# Which circuit tells the gate sets apart?

Gate-set tomography estimates a qubit's preparation, its gates and its readout together, using only outcome frequencies of whole circuits. Nothing is calibrated beforehand.

Here the method is given three candidate descriptions of a simulated two-level qubit with weak relaxation. Its gates X and Y are quarter turns of the Bloch vector, each lasting 30 ns, applied alternately.

- **Original:** the X and Y axes lie along $x$ and $y$.
- **All transformed:** a matrix $B$ acts on everything. The state $\rho$ becomes $B\rho$, each gate $G$ becomes $BGB^{-1}$, and the readout row $E$ becomes $EB^{-1}$. This $B$ has two settings: a turn about $z$ by 0.3 rad and a scale of 0.96 for the Bloch vector.
- **Only X transformed:** the X gate gets $B$; preparation, Y and readout stay as they were.

You may stop the sequence at one time and repeat that circuit as often as you like. **Which proposal works?**

**A.** Stop at 0 ns. With no gates in the way, the scale of 0.96 separates "all transformed" from "original".

**B.** Stop at 30 ns. With X alone, its turned axis separates "only X transformed" from "original".

**C.** Stop at 60 ns. With X then Y, "only X transformed" separates from "original", and the size of the gap gives the angle between the two X axes.

**D.** Stop at 180 ns. Six gates accumulate the turn of 0.3 rad and separate "all transformed" from "original".

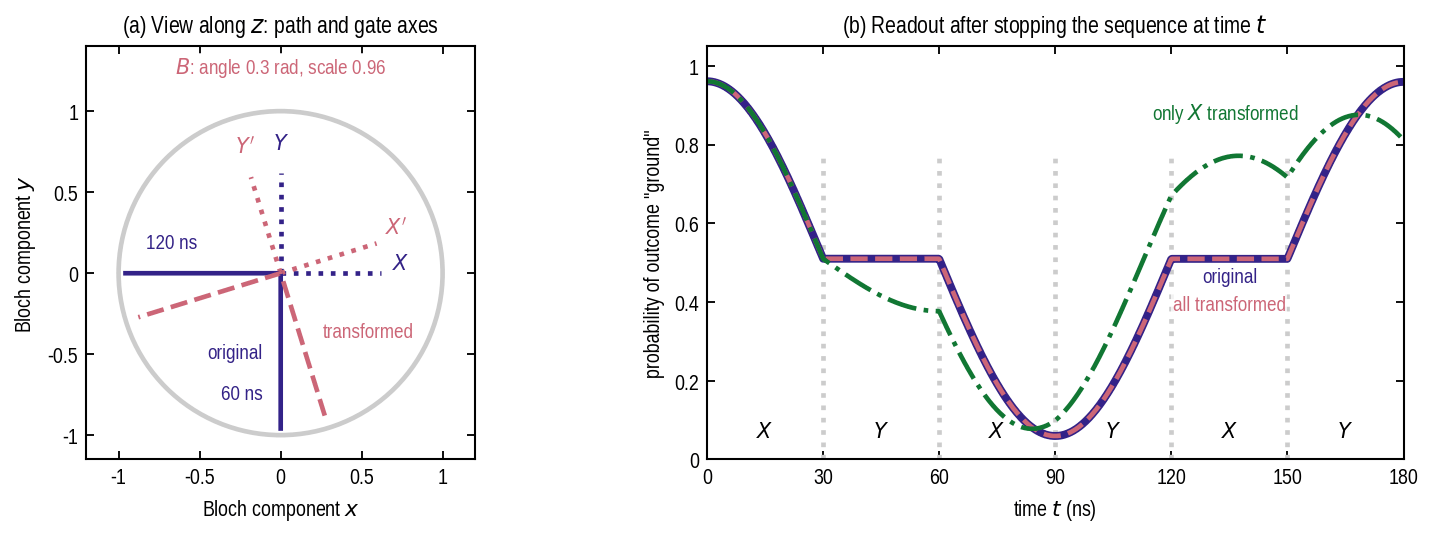

## Answer: C

Follow the solid blue curve in panel (b) between 30 and 60 ns. It is flat because the first X has laid the Bloch vector along $-y$, and a turn about the $y$ axis leaves it there. If the X axis is turned by an angle $\theta$, the vector lands beside the Y axis instead. Y then rotates the sideways part, a fraction $\sin\theta$ of the vector's length, towards the excited state. The green curve falls.

This gives a measurement of the angle:

$$
\sin\theta\approx\frac{\text{gap between green and blue at 60 ns}}{\text{half the full swing of the blue curve}}
$$

The blue curve swings between about 0.96 and 0.06, so the denominator is 0.45. Read the gap at the 60 ns line, divide, and compare the result with the angle printed in panel (a). Relaxation is too weak to matter at this precision.

## Why the others fail

**A.** All three curves start at the same height. The scale does shorten the prepared Bloch vector, from 0.96 to $0.96\times0.96\approx0.92$, which raises the preparation error from 2% to 3.9%. But $B^{-1}$ strengthens the readout contrast by the same factor, and only their product is observed. This setting moves blame from readout to preparation. It has a limit: for a perfect ground state, the transformed readout reports "ground" with probability $0.51+0.47/a$, where $a$ is the scale. At $a=0.96$ this is already 0.9996; below about 0.959 it would exceed 1.

**B.** Green lies on blue throughout the first 30 ns. A quarter turn about any axis in the $xy$ plane brings the vector from the pole to the equator. The readout registers only height along $z$, so where on the equator the vector arrives stays hidden until another gate converts that direction into height.

**D.** The salmon dashes stay on the blue curve to the end, although the paths in panel (a) point in different directions. Between any two successive operations, the earlier one supplies $B$ and the later one $B^{-1}$, and the pair cancels. A longer circuit only adds more cancelling pairs. This holds for any length, provided each gate acts identically every time it is used.

The angle setting therefore chooses the direction called $x$. To report how far X is from its ideal version, an analyst must first fix that choice; the same data can otherwise yield different gate fidelities.